How can a term containing $\nabla^2n$ be traded for one containing only $|\nabla n|^2$? Take a model density $n$ that varies along $x$ as a cosine of period $L$, long enough for a second-order gradient expansion. With $c=(3\pi^2)^{1/3}$ and primes for $d/dx$, define

$$s^2=\frac{n'^2}{4c^2n^{8/3}},\qquad p=\frac{n''}{4c^2n^{5/3}}.$$

The variable $\alpha$ is the kinetic energy density in excess of its one-orbital value, divided by that of a uniform gas. Its known expansion is $\alpha-1=\frac{20}{9}p-\frac{40}{27}s^2$. The curves accumulate these terms from a density maximum at $x=0$, with the weight $n^{4/3}$ that exchange energies carry.

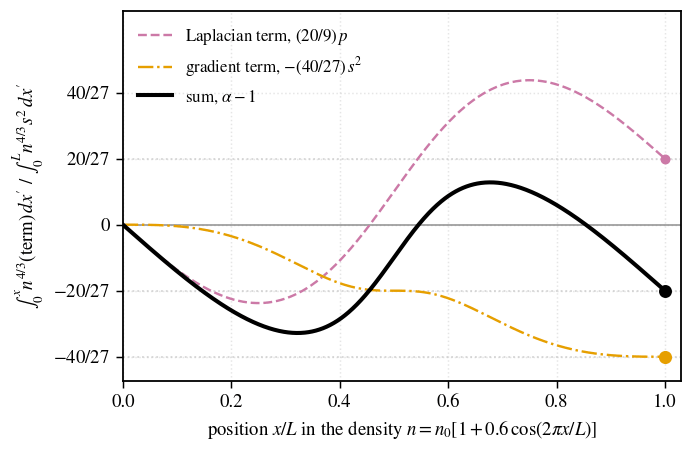

**Derivation.** The weighted Laplacian term is proportional to $n^{-1/3}n''$. Integrate by parts, but stop at an arbitrary $x$:

$$\int_0^x n^{-1/3}n''\,dx'=n^{-1/3}n'\Big|_x+\frac13\int_0^x n^{-4/3}n'^2\,dx'.$$

The lower boundary term is absent because $n'(0)=0$. Let $P(x)$, $G(x)$ and $S(x)$ be the pink, orange and black curves. Multiplying the last integral by $\frac{20}{9}$ gives $\frac{20}{27}$ of the accumulated $s^2$, which is $-\frac12G$. Hence

$$P=B-\tfrac12G,\qquad S=P+G=B+\tfrac12G,$$

where $B(x)$ is a positive constant times $n^{-1/3}n'$. Wherever the density is stationary, $B=0$ and **black must lie at half the orange value**.

**Test.** At $x=L$, the orange and black end points satisfy the rule. The density is also stationary at its minimum, $x=L/2$. Find the orange shelf there, halve its height, and look for the black curve at that level. Pink must lie equally far above zero. Half a period is therefore already enough for the exchange of terms.

Between these points $B$ takes over. In the first half $n'<0$, so black runs below half of orange; in the second half $n'>0$, and it runs above.

The slope of black shows what the integral identity does not say. Between its two turning points black climbs, so $\alpha>1$ throughout that region around the density minimum. Yet $-\frac{20}{27}s^2$ is never positive. The two expressions have equal weighted integrals over the period, while their local values can even differ in sign.

**Consequence.** Let a smooth factor $F(s^2,\alpha)$ multiply the local exchange energy density, with $F=1$ for the uniform gas. To second order, its integrated gradient coefficient is

$$\frac{\partial F}{\partial(s^2)}-\frac{20}{27}\frac{\partial F}{\partial\alpha},$$

evaluated at $s=0$, $\alpha=1$. The black end point supplies the number in front of the second derivative: a dependence on $\alpha$ alone can produce a gradient correction.